# Ward identity and Goldstone singularities of the O(N) model

## Premises and conventions

I take a classical real field $\boldsymbol\phi$ with $N\ge2$ components in $d$ dimensions, $2<d<4$, and the partition function

$$Z[\mathbf H]=\int\mathcal D\boldsymbol\phi\;e^{-S+\int d^dx\,\mathbf H\cdot\boldsymbol\phi},\qquad S=\int d^dx\left[\tfrac12(\nabla\boldsymbol\phi)^2+\tfrac r2\boldsymbol\phi^2+\tfrac\lambda4(\boldsymbol\phi^2)^2\right],$$

with $\lambda>0$. Energies are in units of $k_BT$, so $\mathbf H$ is the physical field divided by $k_BT$. I write $t=(T-T_c)/T_c$ and $\int_q=\int d^dq/(2\pi)^d$. The infinite-volume limit is taken first, and the coexistence line is then reached as $H\to0^+$ at $t<0$. I use three premises.

**P1, symmetry.** The theory is regularised on a lattice, for which I use continuum notation. The action is invariant under global O(N) transformations, and the measure is invariant under an independent rotation at each site.

**P2, ordered phase.** For $t<0$ there is a spontaneous order parameter $M_0>0$. At long wavelengths $\boldsymbol\phi=M_0\mathbf n$ with $\mathbf n^2=1$, and for a field along axis $N$ the direction has the action

$$S_{\rm eff}=\int d^dx\left[\tfrac K2(\nabla\mathbf n)^2-HM_0\,n_N\right].\tag{1}$$

The stiffness $K>0$ and $M_0$ are the zero-field values, so they already contain the field-independent parts of all loop corrections. Amplitude and short-distance fluctuations add a term to the longitudinal susceptibility that stays bounded as $H\to0$.

**P3, scaling.** The critical point is a fixed point with no dangerously irrelevant coupling. Under a change of length scale by a factor $\ell$, the singular free-energy density scales as $\ell^{-d}$ and $t$ as $\ell^{1/\nu}$. The source of an operator of dimension $\Delta$ scales as $\ell^{d-\Delta}$. The regular part of the free energy is a local, analytic functional of the sources, with the symmetries of $Z$.

## 1. The Ward identity

I define $W=\ln Z$, the mean field value $M_a(x)=\delta W/\delta H_a(x)$, and the Legendre transform

$$\Gamma[\mathbf M]=\int d^dx\,\mathbf H\cdot\mathbf M-W,\qquad \frac{\delta\Gamma}{\delta M_a(x)}=H_a(x).$$

The second derivative $\Gamma_{ab}(x,y)=\delta H_a(x)/\delta M_b(y)$ is the inverse of the connected correlation function $G_{ab}(x,y)=\delta M_a(x)/\delta H_b(y)$.

For a global rotation $R$, the change of variables $\boldsymbol\phi\to R\boldsymbol\phi$ and P1 give $W[R\mathbf H]=W[\mathbf H]$. Hence $\mathbf M$ rotates with $\mathbf H$, the product $\mathbf H\cdot\mathbf M$ is unchanged, and $\Gamma[R\mathbf M]=\Gamma[\mathbf M]$. For an infinitesimal rotation in the plane of axis $N$ and a transverse axis $i<N$, this reads

$$\int d^dx\left[M_N(x)\frac{\delta\Gamma}{\delta M_i(x)}-M_i(x)\frac{\delta\Gamma}{\delta M_N(x)}\right]=0.$$

I differentiate with respect to $M_i(y)$, with no sum over $i$:

$$\int d^dx\left[M_N(x)\,\Gamma_{ii}(x,y)-M_i(x)\,\Gamma_{Ni}(x,y)\right]-H_N(y)=0.$$

In the uniform state $M_N=M$, $M_i=0$ and $H_N=H>0$. The second term in the bracket vanishes. The first integrates to $M\,\Gamma_T(p=0)$, where $\Gamma_T(p)$ is the Fourier transform of $\Gamma_{ii}$.

The remaining O(N−1) symmetry makes $\Gamma_{ab}$ diagonal, with $N-1$ equal transverse entries, so I can invert each entry separately:

$$\boxed{\;\Gamma_T(p=0)=\frac HM,\qquad \chi_T=\frac MH\;}\tag{2}$$

This identity is exact, since it follows from P1 without any expansion in $\lambda$. On the coexistence line $M\to M_0>0$, so $\Gamma_T(0)\to0$. The $N-1$ transverse components are therefore massless there: they are the Goldstone modes.

## 2. Transverse fluctuations

I parametrise the direction as $\mathbf n=(\boldsymbol\psi,\sqrt{1-\boldsymbol\psi^2})$, where $\boldsymbol\psi$ has $N-1$ components. Expanding (1) to second order and dropping a constant gives

$$S_{\rm eff}=\frac K2\int d^dx\left[(\nabla\boldsymbol\psi)^2+m^2\boldsymbol\psi^2\right],\qquad m^2=\frac{HM_0}{K}.$$

Each component has the propagator

$$D(q)=\frac1{K(q^2+m^2)}.\tag{3}$$

The transverse field is $M_0\boldsymbol\psi$, so $\chi_T=M_0^2D(0)=M_0/H$. This is (2) at lowest order, and (2) forbids higher orders from generating a mass that survives at $H=0$.

To find the expansion parameter I put $x=y/m$ in (1):

$$S_{\rm eff}=\frac1g\int d^dy\left[\tfrac12(\nabla_y\mathbf n)^2-n_N\right],\qquad g=\frac{m^{d-2}}{K}.\tag{4}$$

Each additional loop brings one power of $g$. For $d>2$ we have $g\propto H^{(d-2)/2}\to0$, so the lowest loop gives the leading singularity on the coexistence line. I work to that order, with $g\ll1$ and $1/m$ large compared with the lattice spacing.

## 3. The transverse bubble

The constraint $\mathbf n^2=1$ ties the longitudinal field to the transverse ones:

$$\phi_N=M_0\left(1-\tfrac12\boldsymbol\psi^2+\dots\right).\tag{5}$$

By Wick's theorem for the Gaussian action, each of the $N-1$ components contributes two connected pairings to the correlation of $\boldsymbol\psi^2$. With $D(x)$ the real-space form of (3),

$$G_L(x)=\frac{M_0^2}{4}\langle\boldsymbol\psi^2(x)\,\boldsymbol\psi^2(0)\rangle_c=\frac{N-1}{2}M_0^2\,D(x)^2.$$

The susceptibility $\chi_L=\partial M/\partial H$ is the integral of $G_L$ over space. Parseval's theorem turns it into

$$\chi_L=\frac{(N-1)M_0^2}{2K^2}\int_q\frac1{(q^2+m^2)^2}.$$

I write $(q^2+m^2)^{-2}=\int_0^\infty ds\,s\,e^{-s(q^2+m^2)}$ and use $\int_qe^{-sq^2}=(4\pi s)^{-d/2}$:

$$\int_q\frac1{(q^2+m^2)^2}=\frac1{(4\pi)^{d/2}}\int_0^\infty ds\,s^{1-d/2}e^{-sm^2}=c_d\,m^{d-4},\qquad c_d=\frac{\Gamma_{\rm E}(2-d/2)}{(4\pi)^{d/2}}.$$

Here $\Gamma_{\rm E}$ is Euler's gamma function. The integral converges at small $s$ for $d<4$, which allows me to remove the momentum cutoff. Inserting $m^2=HM_0/K$ gives the leading term

$$\boxed{\;\chi_L\simeq\frac{N-1}{2}\,c_d\left(\frac{M_0}{K}\right)^{d/2}H^{(d-4)/2}\;}\tag{6}$$

The exponent is negative, so this term dominates the bounded contribution of P2 as $H\to0$.

I can obtain the same result from the equation of state. I average (5) and subtract the zero-field fluctuations, which are already contained in $M_0$:

$$\frac{M}{M_0}-1=-\frac{N-1}{2K}\int_q\left[\frac1{q^2+m^2}-\frac1{q^2}\right].$$

The same exponential representation, followed by one integration by parts, gives

$$\int_q\left[\frac1{q^2+m^2}-\frac1{q^2}\right]=\frac1{(4\pi)^{d/2}}\int_0^\infty ds\,s^{-d/2}\left(e^{-sm^2}-1\right)=-\frac{2c_d}{d-2}\,m^{d-2}.$$

The boundary term vanishes at large $s$ because $d>2$, and at small $s$ because $d<4$. Therefore

$$M=M_0\left[1+\frac{(N-1)\,c_d}{d-2}\,g\right].\tag{7}$$

Since $\partial g/\partial H=(d-2)g/2H$, differentiating (7) reproduces (6). Dividing (6) by (2) gives $\chi_L/\chi_T\simeq(N-1)c_d\,g/2$. Both susceptibilities diverge on the coexistence line, while their ratio tends to zero.

## 4. The dimension of the conserved current

At $H=0$ I now let the rotation angle in the plane of two axes $a\ne b$ depend on position: $\delta\phi_a=\epsilon(x)\phi_b$ and $\delta\phi_b=-\epsilon(x)\phi_a$. The potential terms are invariant, and the gradient term gives

$$\delta S=\int d^dx\,\nabla\epsilon\cdot\mathbf J,\qquad \mathbf J=\phi_b\nabla\phi_a-\phi_a\nabla\phi_b.$$

Invariance of the measure implies $\langle\delta O\rangle=\langle O\,\delta S\rangle$ for a product of fields $O$. I choose $O=\phi_a(y)\phi_b(z)$, integrate by parts, and use the fact that $\epsilon(x)$ is an arbitrary function of compact support:

$$\nabla_x\cdot\langle\mathbf J(x)\,\phi_a(y)\phi_b(z)\rangle=-\delta(x-y)\langle\phi_b(y)\phi_b(z)\rangle+\delta(x-z)\langle\phi_a(y)\phi_a(z)\rangle.\tag{8}$$

The current is thus conserved away from the two insertions. At the fixed point, let $\Delta_\phi$ and $\Delta_J$ be the dimensions of the field and the current. The left side of (8) has dimension $1+\Delta_J+2\Delta_\phi$. The right side is nonzero and has dimension $d+2\Delta_\phi$. The field dimension cancels when I equate them:

$$\boxed{\;\Delta_J=d-1\;}\tag{9}$$

## 5. Scaling of the stiffness

I introduce a source $\mathbf A$ through the replacements

$$\nabla\phi_a\to\nabla\phi_a+\mathbf A\phi_b,\qquad \nabla\phi_b\to\nabla\phi_b-\mathbf A\phi_a.$$

They add $\int d^dx\,\mathbf A\cdot\mathbf J$ and a term of order $A^2$ to $S$. A local rotation is equivalent to the shift $\mathbf A\to\mathbf A+\nabla\epsilon$, so a uniform $\mathbf A$ is a twist per unit length.

I take $b=N$, so that the field holds the order parameter in the plane of the twist. In (1) the state $n_N=1$ then gains an action $KA^2/2$ per volume. The term linear in $\boldsymbol\psi$ is a total derivative, and the loop corrections vanish with $g$. With the free-energy density $f=-W/V$ in a volume $V$, it follows that

$$K=\lim_{H\to0^+}\left.\frac{\partial^2f}{\partial A^2}\right|_{A=0}.\tag{10}$$

At $H=0$ the regular part of $f$ is local and invariant under the shift of $\mathbf A$. It therefore depends on $\mathbf A$ through its curl, and a uniform $\mathbf A$ leaves it unchanged. The stiffness comes from the singular part $f_s$.

By (9) and P3, $\mathbf A$ scales with the exponent $d-\Delta_J=1$. Writing $y_H=d-\Delta_\phi$, I have

$$f_s(t,H,A)=\ell^{-d}f_s\!\left(\ell^{1/\nu}t,\;\ell^{y_H}H,\;\ell A\right).\tag{11}$$

The two derivatives in (10) give $K(t)=\ell^{2-d}K(\ell^{1/\nu}t)$. Choosing $\ell=|t|^{-\nu}$ yields Josephson's relation,

$$\boxed{\;K=K_0\,|t|^{(d-2)\nu}\;}\tag{12}$$

with a constant amplitude $K_0$. The stiffness in energy units, $\rho_s=k_BTK$, has the same leading exponent.

One derivative of (11) with respect to $H$ gives $M_0\propto|t|^\beta$, with $\beta=\nu(d-y_H)$. Inserting this and (12) in (4) and (6), I find

$$g\propto\left(\frac{H}{|t|^{\nu y_H}}\right)^{(d-2)/2},\qquad \chi_L\propto|t|^{-\nu(2y_H-d)}\left(\frac{H}{|t|^{\nu y_H}}\right)^{(d-4)/2}.$$

The Goldstone term thus has the scaling form required by two field derivatives of (11). The range of fields with $g\ll1$ shrinks as $|t|^{\nu y_H}$ on approaching $T_c$.

## 6. Staggered response of a model antiferromagnet

I take an isotropic antiferromagnet on a simple cubic lattice, with $N=3$ and $d=3$, obeying P1 to P3. Its parameters are assumed, so the results belong to this model and are not values for RbMnF$_3$ or another compound.

Equations (2), (6) and (7) keep their form when $\boldsymbol\phi$ and $H$ are rescaled inversely. I can therefore let $\boldsymbol\phi$ be the staggered moment per volume and put $H=B/k_BT$, where the field $B$ alternates in sign between the sublattices.

The assumed parameters are:

- lattice spacing $a_L=$ 0.4 nm and ordering temperature $T_c=$ 80 K;
- exponents $\nu=$ 0.7 and $\beta=$ 0.36;
- stiffness amplitude $K_0=$ 3 nm$^{-1}$;
- moment amplitude $\mu_s=$ 5 $\mu_B$, defined by $M_0=\mu_s|t|^\beta/a_L^3$.

I assume that these power laws hold at $|t|=$ 0.1, which is $T=$ 72 K. There (12) gives $K=$ 0.599 nm$^{-1}$ and $\rho_s=$ 3.71 meV/nm. The spontaneous staggered magnetisation is $M_0=$ 3.16 × 10⁵ A/m.

I define dimensionless SI susceptibilities by $\hat\chi=\mu_0\chi/k_BT$. With $c_3=1/8\pi$, equations (2), (6) and (7) become

$$\hat\chi_T=\frac{\mu_0M}{B},\qquad \hat\chi_L=\frac{\mu_0M_0^2}{8\pi k_BT\,K^2m},\qquad \frac M{M_0}=1+\frac g{4\pi},$$

where $m=\sqrt{BM_0/\rho_s}$ and $g=m/K$.

| $B$ (mT) | $1/m$ (nm) | $g$ | $M/M_0-1$ | $\hat\chi_T$ | $\hat\chi_L$ |
|---|---|---|---|---|---|
| 0.01 | 434 | 0.00385 | 3.06 × 10⁻⁴ | 3.98 × 10⁴ | 6.09 |
| 0.1 | 137 | 0.0122 | 9.69 × 10⁻⁴ | 3980 | 1.93 |
| 1 | 43.4 | 0.0385 | 0.00306 | 399 | 0.609 |

In every row $g<1/10$ and $1/m$ exceeds fifty lattice spacings, as the expansion of section 2 requires. Lowering the staggered field from 1 mT to 0.01 mT multiplies the model's transverse susceptibility by 99.7, following $M/B$. It multiplies the Goldstone part of the longitudinal susceptibility by 10, following $B^{-1/2}$.

Compared with the transverse susceptibility $\hat\chi_T$, the Goldstone part of $\hat\chi_L$ is much smaller and diverges more slowly as $B\to0$, as the plot shows for the model at $T=$ 72 K. On logarithmic axes $\hat\chi_T$ has a slope close to $-1$ and $\hat\chi_L$ has the slope $-1/2$. The gap between the curves therefore widens towards the coexistence line, where the ratio $\hat\chi_L/\hat\chi_T\simeq g/8\pi$ tends to zero.

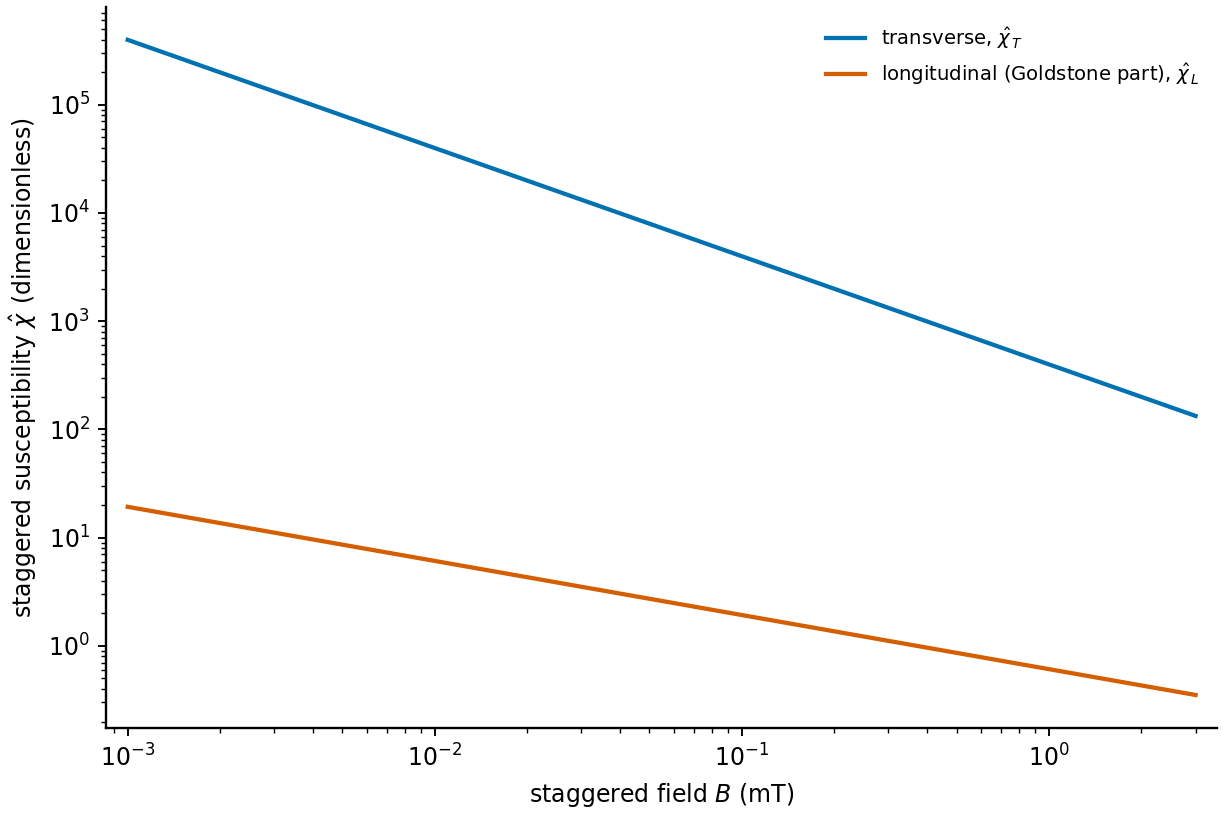

